## Appendix: Island growth of Al₂O₃ on a graphite terrace

### Problem

A model Al₂O₃ film grows by atomic layer deposition on a flat, unbounded graphite terrace. Point nuclei, all present at cycle $n=0$, lie at independent random positions with assumed mean density $N=$ 5 × 10¹¹ cm$^{-2}$. No further nuclei form. Each nucleus grows into a hemisphere of radius $R=gn$, with assumed $g=$ 0.1 nm per cycle, and the film is the union of the hemispheres. Mean thickness $\bar h$ is film volume per terrace area, bare areas included. The growth per cycle is $\mathrm{GPC}=d\bar h/dn$, with $n$ treated as continuous.

1. Find the coverage, $\bar h$ and GPC at $n=$ 60.
2. Find the largest GPC and the cycle at which it occurs.
3. Compare it with the GPC at first contact of islands with the same $N$ and $g$ on a square lattice.

### Solution

**Mean thickness.** At distance $r<R$ from a nucleus, its hemisphere has height $\sqrt{R^2-r^2}$. The local height therefore exceeds $z$, with $0\le z<R$, if at least one nucleus lies within $\sqrt{R^2-z^2}$. By Poisson statistics,

$$P(h>z)=1-e^{-\pi N(R^2-z^2)} .$$

Setting $z=0$ gives the coverage $\Theta=1-e^{-\pi NR^2}$. Integrating over $z$ gives the mean height:

$$\bar h=\int_0^R P(h>z)\,dz=R-\frac{F(x)}{\sqrt{\pi N}},\qquad x=\sqrt{\pi N}\,R,$$

where $F(x)=e^{-x^2}\int_0^x e^{t^2}dt$ is the Dawson function.

**Growth per cycle.** The definition of $F$ gives $F'=1-2xF$, so

$$\mathrm{GPC}=g\,\frac{d\bar h}{dR}=g\,(1-F')=2xF(x)\,g .$$

**Part 1.** Here $\sqrt{\pi N}=$ 0.125 nm$^{-1}$ and $R=$ 6.00 nm, so $x=$ 0.752 and $F(x)=$ 0.523. Then

- $\Theta=$ 0.432;
- $\bar h=$ 6.00 nm − 4.18 nm = 1.82 nm;
- $\mathrm{GPC}=$ 0.0787 nm per cycle.

**Part 2.** The derivative of $2xF$ is $2[x-(2x^2-1)F]$, which is positive for $0<x^2\le 1/2$. For larger $x$ it has the sign of

$$D(x)=\frac{x}{2x^2-1}-F(x).$$

At any zero of $D$, substituting $F=x/(2x^2-1)$ into $D'$ gives $D'=-2/(2x^2-1)^2<0$. Thus $D$ can cross zero only once, from positive to negative. The numerical root is $x_p=$ 1.50, which marks the maximum:

$$\frac{\mathrm{GPC}_{\max}}{g}=\frac{2x_p^2}{2x_p^2-1}.$$

This ratio is 1.28, so $\mathrm{GPC}_{\max}=$ 0.128 nm per cycle. It occurs at $R=x_p/\sqrt{\pi N}=$ 12.0 nm, or $n=R/g=$ 120. The coverage is then 0.895.

**Part 3.** Before contact on the square lattice, $\bar h=\tfrac23\pi NR^3$, hence $\mathrm{GPC}=2\pi NR^2g$. The lattice spacing is $1/\sqrt N$, so islands touch at $R=1/(2\sqrt N)=$ 7.07 nm, or $n=$ 70.7. There

$$\mathrm{GPC}=\frac{\pi}{2}\,g,$$

which is 0.157 nm per cycle. The maximum for random nuclei is lower than this value and occurs at a later cycle. Both values exceed $g$, the growth per cycle of a flat film whose surface advances by $g$ each cycle.

GPC for random nuclei is plotted against the cycle $n$ at fixed $N=$ 5 × 10¹¹ cm$^{-2}$ and $g=$ 0.1 nm per cycle, with the square-lattice value at first contact as a single point. The curve rises from zero, crosses the flat-film value $g$ and passes through a broad maximum, which lies below and to the right of the contact point. It then falls slowly back towards $g$ from above.

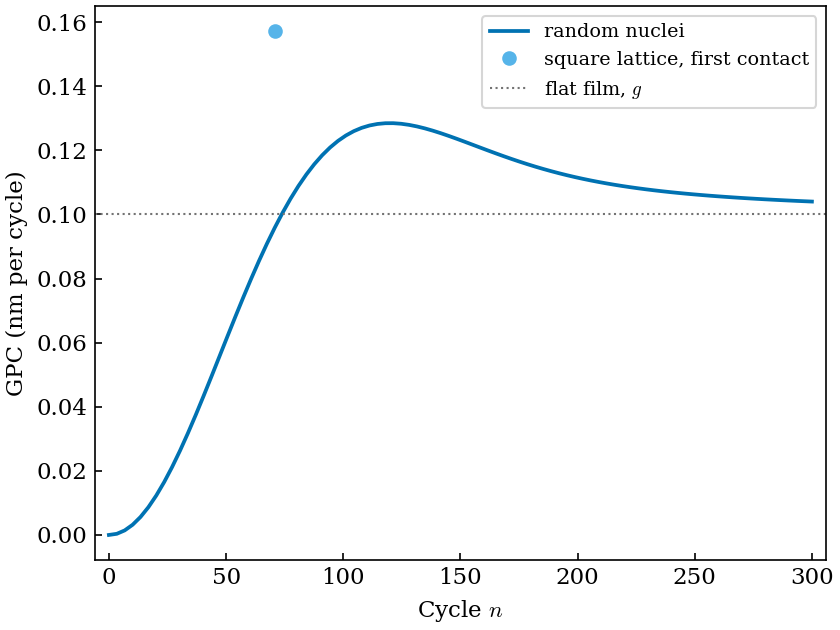

